\section{The $N^{-2/3}$ finite-size error of the exchange energy}

\subsection{Model, conventions and result}

Hartree atomic units are used. The model is the unpolarised homogeneous electron gas with a neutralising background, in a cubic cell of side $L$ and volume $V=L^3$. The orbitals are plane waves with wavevectors $\mathbf k=\mathbf G+\boldsymbol\theta$, where $\mathbf G=2\pi\mathbf n/L$ has integer $\mathbf n$ and $\boldsymbol\theta$ is the twist. For each twist all states with $k<k_F$ are occupied by both spins, and $k_F$ is held fixed while $\boldsymbol\theta$ is averaged uniformly over one reciprocal cell. The mean electron number is then $N=Vk_F^3/(3\pi^2)$, and energies per electron are mean energies divided by $N$. A prime on a sum excludes the zero vector.

The electrons interact through the periodic potential of zero cell average,
\begin{equation}
v_E(\mathbf r)=\frac1V\sum_{\mathbf G}{}'\,\frac{4\pi}{G^2}\,e^{i\mathbf G\cdot\mathbf r},\qquad
v_M=\lim_{r\to0}\left[v_E(\mathbf r)-\frac1r\right]=-\frac{C}{L}.
\label{eq:ewald}
\end{equation}
Each electron also carries the energy $v_M/2$ of interaction with its own images. The Hartree term vanishes because $v_E$ has no $\mathbf G=0$ component. The exchange energy at one twist is
\begin{equation}
E_x(\boldsymbol\theta)=\frac{N_\theta v_M}{2}-\frac1V\sum_{\mathbf k\neq\mathbf k'}n_{\mathbf k}n_{\mathbf k'}\frac{4\pi}{|\mathbf k-\mathbf k'|^2},
\end{equation}
with $n_{\mathbf k}=1$ for $k<k_F$ and $0$ otherwise.

The twist average turns the sum of $n_{\mathbf k}n_{\mathbf k+\mathbf G}$ over $\mathbf k$ into $V/(2\pi)^3$ times the overlap volume of two Fermi spheres whose centres are $G$ apart. This equals $(N/2)[1-S_0(G)]$, where
\begin{equation}
S_0(k)=\frac{3k}{4k_F}-\frac{k^3}{16k_F^3}\quad(k<2k_F),\qquad S_0(k)=1\quad(k\ge2k_F).
\label{eq:s0}
\end{equation}
The energies per electron in the finite cell and in the infinite system are therefore
\begin{equation}
e_L=\frac{v_M}{2}-\frac1{2V}\sum_{\mathbf G}{}'\,\frac{4\pi}{G^2}[1-S_0(G)],\qquad
e_\infty=-\frac12\int\!\frac{d^3k}{(2\pi)^3}\frac{4\pi}{k^2}[1-S_0(k)]=-\frac{3k_F}{4\pi}.
\label{eq:energies}
\end{equation}
The result to be proved is
\begin{equation}
\Delta=e_L-e_\infty=-\frac{3C}{4k_FL^2}+o(L^{-2}).
\label{eq:result}
\end{equation}

\subsection{Two forms of the constant $C$}

The periodic sum of $e^{-\epsilon r^2}/r$ over the cell lattice, minus its cell average, has zero mean, and its other Fourier coefficients tend to those of $v_E$ as $\epsilon\to0$. Removing the term centred at the origin and setting $\mathbf r=0$ gives $v_M$. With lengths in units of $L$ this reads
\begin{equation}
-C=\lim_{\epsilon\to0}\left[\sum_{\mathbf n}{}'\,\frac{e^{-\epsilon n^2}}{n}-\int d^3x\,\frac{e^{-\epsilon x^2}}{x}\right].
\label{eq:c1}
\end{equation}

The difference $v_E-1/r$ is smooth near the origin. Its average over a narrow normalised Gaussian, whose Fourier transform is $e^{-\eta k^2}$, tends to $v_M$ as $\eta\to0$:
\begin{equation}
v_M=\lim_{\eta\to0}\left[\frac1V\sum_{\mathbf G}{}'\,\frac{4\pi e^{-\eta G^2}}{G^2}-\int\!\frac{d^3k}{(2\pi)^3}\frac{4\pi e^{-\eta k^2}}{k^2}\right].
\label{eq:vm}
\end{equation}
Setting $\mathbf G=2\pi\mathbf n/L$ and $\mathbf k=2\pi\mathbf x/L$ gives the second form,
\begin{equation}
-\pi C=\lim_{\epsilon\to0}\left[\sum_{\mathbf n}{}'\,\frac{e^{-\epsilon n^2}}{n^2}-\int d^3x\,\frac{e^{-\epsilon x^2}}{x^2}\right].
\label{eq:c2}
\end{equation}

For a numerical value, let $\vartheta(t)=\sum_m e^{-m^2t}$ over all integers $m$. The sum in (\ref{eq:c2}) is $\int_\epsilon^\infty(\vartheta^3-1)\,dt$, and the integral is $2\pi^{3/2}/\sqrt\epsilon$. Poisson summation gives $\vartheta(t)^3=(\pi/t)^{3/2}[1+O(e^{-\pi^2/t})]$ for small $t$, so that
\begin{equation}
C=\frac1\pi\left[\frac{2\pi^{3/2}}{\sqrt\epsilon}+\epsilon-\int_\epsilon^\infty\!\left(\vartheta(t)^3-1\right)dt\right]
\end{equation}
up to terms that vanish exponentially in $1/\epsilon$. At $\epsilon=1/2$ this yields $C=$ 2.8373.

\subsection{First derivation: the structure factor at small wavevector}

Insert (\ref{eq:vm}) into (\ref{eq:energies}) and give all sums and integrals the same factor $e^{-\eta k^2}$. The terms without $S_0$ cancel, which leaves
\begin{equation}
\Delta=\frac12\lim_{\eta\to0}\mathcal D\!\left[e^{-\eta k^2}\frac{4\pi S_0(k)}{k^2}\right],\qquad
\mathcal D[f]=\frac1V\sum_{\mathbf G}{}'f(G)-\int\!\frac{d^3k}{(2\pi)^3}f(k).
\label{eq:d}
\end{equation}
Separate the singular part at small $k$:
\begin{equation}
\frac{4\pi S_0(k)}{k^2}=\frac{3\pi}{k_F}\,\frac{e^{-k^2/k_F^2}}{k}+g(k).
\label{eq:split}
\end{equation}

\emph{The singular part.} With $\mathbf k=2\pi\mathbf x/L$ and $\epsilon=(2\pi/k_FL)^2$,
\begin{equation}
\mathcal D\!\left[\frac{e^{-k^2/k_F^2}}{k}\right]
=\frac1{2\pi L^2}\left[\sum_{\mathbf n}{}'\,\frac{e^{-\epsilon n^2}}{n}-\int d^3x\,\frac{e^{-\epsilon x^2}}{x}\right]
=-\frac{C}{2\pi L^2}+o(L^{-2}),
\label{eq:sing}
\end{equation}
because $\epsilon\to0$ as $L\to\infty$ and (\ref{eq:c1}) applies.

\emph{The remainder.} Since $g(0)=0$, the zero vector may be included in the sum. Poisson summation then gives
\begin{equation}
\mathcal D[g]=\sum_{\mathbf R\neq0}\hat g(R),\qquad
\hat g(R)=\frac1{2\pi^2R}\int_0^\infty k\,g(k)\sin(kR)\,dk,
\end{equation}
where $\mathbf R$ runs over the cell lattice and the factor $e^{-\eta k^2}$ is removed at the end. The function $p(k)=kg(k)$ vanishes at $k=0$ as $k^2$ and at infinity as $1/k$. Its first derivative is continuous, also at $2k_F$, where both one-sided derivatives of $S_0$ are zero. Its second derivative has a finite jump there. Two integrations by parts turn the integral into $-R^{-2}\int p''\sin(kR)\,dk$, and a third one, done piecewise, bounds it by a constant times $R^{-3}$. Hence $|\hat g(R)|$ is bounded by a constant times $R^{-4}$, the lattice sum converges absolutely, and $\mathcal D[g]=O(L^{-4})$.

Combining the two parts,
\begin{equation}
\Delta=\frac12\cdot\frac{3\pi}{k_F}\left(-\frac{C}{2\pi L^2}\right)+o(L^{-2})=-\frac{3C}{4k_FL^2}+o(L^{-2}).
\end{equation}

\subsection{Second derivation: the tail of the exchange hole}

The density matrix of one spin in the infinite system is $\gamma(r)=(k_F^3/2\pi^2)\,j_1(x)/x$ with $x=k_Fr$. With the density $n=k_F^3/(3\pi^2)$, the exchange hole is
\begin{equation}
n_x(r)=-\frac{2\gamma^2}{n}=-\frac{3}{4\pi^2k_F r^4}\,B(k_Fr),\qquad B(x)=2x^2j_1(x)^2 .
\label{eq:hole}
\end{equation}
Written out,
\begin{equation}
B(x)=1+\cos2x-\frac{2\sin2x}{x}+\frac{1-\cos2x}{x^2}.
\label{eq:b}
\end{equation}
The Fourier transform of $n_x$ is $-[1-S_0(k)]$, since the transform of $\gamma^2$ is the overlap of two Fermi spheres. At $k=0$ this gives $\int n_x\,d^3r=-1$. The energies (\ref{eq:energies}) become $e_L=\frac12v_M+\frac12\int n_xv_E\,d^3r$ and $e_\infty=\frac12\int (n_x/r)\,d^3r$. Writing $v_M=-\int n_xv_M\,d^3r$,
\begin{equation}
\Delta=\frac12\int n_x(r)\,W(\mathbf r)\,d^3r,\qquad W=v_E-v_M-\frac1r=\frac1L\,w(\mathbf r/L).
\label{eq:hw}
\end{equation}

The function $w(\mathbf s)$ does not depend on $L$. It obeys
\begin{equation}
\nabla^2w=4\pi-4\pi\sum_{\mathbf n}{}'\delta(\mathbf s-\mathbf n),
\label{eq:poisson}
\end{equation}
and it vanishes at the origin. By cubic symmetry $w=\frac{2\pi}{3}s^2+O(s^4)$ there. Thus $w/s^4$ is absolutely integrable over all space: it grows as $s^{-2}$ near the origin, which is integrable in three dimensions, its singularities at the other lattice points are of Coulomb type, and the factor $s^{-4}$ secures convergence at infinity. Scaling $\mathbf r=L\mathbf s$ in (\ref{eq:hw}) gives
\begin{equation}
L^2\Delta=-\frac{3}{8\pi^2k_F}\int B(k_FLs)\,\frac{w(\mathbf s)}{s^4}\,d^3s .
\end{equation}
As $L\to\infty$ the term $\cos(2k_FLs)$ of $B$ contributes zero by the Riemann--Lebesgue lemma. The last two terms of (\ref{eq:b}) are bounded and tend to zero at each $s>0$, so they contribute zero by dominated convergence. Hence
\begin{equation}
\lim_{L\to\infty}L^2\Delta=-\frac{3J}{8\pi^2k_F},\qquad J=\int\frac{w(\mathbf s)}{s^4}\,d^3s .
\label{eq:j}
\end{equation}

To find $J$, take $u(s)=e^{-\epsilon s^2}/s^2$, for which
\begin{equation}
\nabla^2u=\left(\frac{2}{s^4}+\frac{2\epsilon}{s^2}+4\epsilon^2\right)e^{-\epsilon s^2}.
\end{equation}
The last two terms, integrated against $w$, are of order $\sqrt\epsilon$ and vanish with $\epsilon$. In Green's theorem the surface term at infinity is removed by the Gaussian, and the one on a small sphere about the origin vanishes because $w$ starts as $s^2$. With (\ref{eq:poisson}) and (\ref{eq:c2}),
\begin{equation}
2J=\lim_{\epsilon\to0}\int u\,\nabla^2w\,d^3s
=4\pi\lim_{\epsilon\to0}\left[\int u\,d^3s-\sum_{\mathbf n}{}'u(n)\right]=4\pi^2C .
\end{equation}
So $J=2\pi^2C$, and (\ref{eq:j}) gives $L^2\Delta\to-3C/(4k_F)$, which is (\ref{eq:result}).

\subsection{Density form, a direct sum and a $k$-point mesh}

With $k_F=(9\pi/4)^{1/3}/r_s$ and $L=(4\pi N/3)^{1/3}r_s$, the product $k_FL^2$ is $4^{1/3}\pi\,r_sN^{2/3}$. The leading term is
\begin{equation}
\Delta\simeq-\frac{3C}{4^{4/3}\pi}\,\frac1{r_sN^{2/3}},
\label{eq:rs}
\end{equation}
with the numerical prefactor 0.427 hartree. The finite cell gives too low an energy, and the correction to be added per electron is $+3C/(4k_FL^2)$.

At $k_FL=4\pi$, where $N=64\pi/3$, the sum in (\ref{eq:energies}) has nonzero terms for $n^2<16$. Direct summation gives $L\Delta=$ −0.1694, and (\ref{eq:result}) gives −0.1693.

The direct sum is compared with the leading term over a range of cell sizes in the plot of $k_FL^2\Delta$, which depends on $k_FL$ alone and has the limit $-3C/4=$ −2.128. The sum ripples as the cell grows, and its largest departures from the limit, at the small-cell end, give way to much smaller ones.

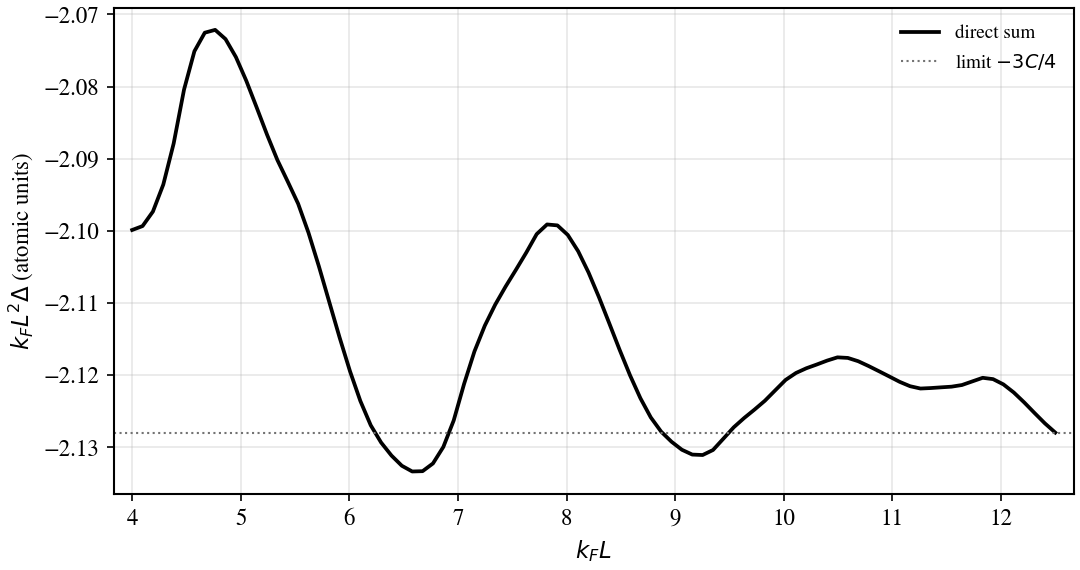

A uniform mesh of $M^3$ $k$-points for a cubic cell of side $a$ has the same wavevector differences as a single cell of side $L=Ma$. Shifting the mesh changes the twist. Take as a model wiring metal a uniform gas with assumed $r_s=$ 2 and an assumed 12 electrons in each cell of side $a$. For $M=$ 8, the mean number is $N=$ 6144, and (\ref{eq:rs}) puts the shift-averaged exchange energy 17.3 meV per electron too low. Because the error scales as $M^{-2}$, the leading term falls below 1 meV from $M=$ 34 onwards.

\subsection{What each route assumes}

Both routes assume plane-wave orbitals with a sharp, spherical Fermi surface, equal spin populations, a twist average at fixed $k_F$, and the interaction (\ref{eq:ewald}) with its term $v_M/2$. Both also use the fact that the reciprocal lattice of a simple cubic lattice is again simple cubic, so that one constant $C$ serves for both lattices.

The first route assumes the linear start of $S_0(k)$ and enough smoothness elsewhere for the remainder to decay as $R^{-4}$. It rests on Poisson summation and on the Coulomb-sum form (\ref{eq:c1}).

The second route assumes the $r^{-4}$ tail of the exchange hole, its normalisation to $-1$, and an oscillating part that averages out. It rests on Poisson's equation, Green's theorem and the inverse-square form (\ref{eq:c2}).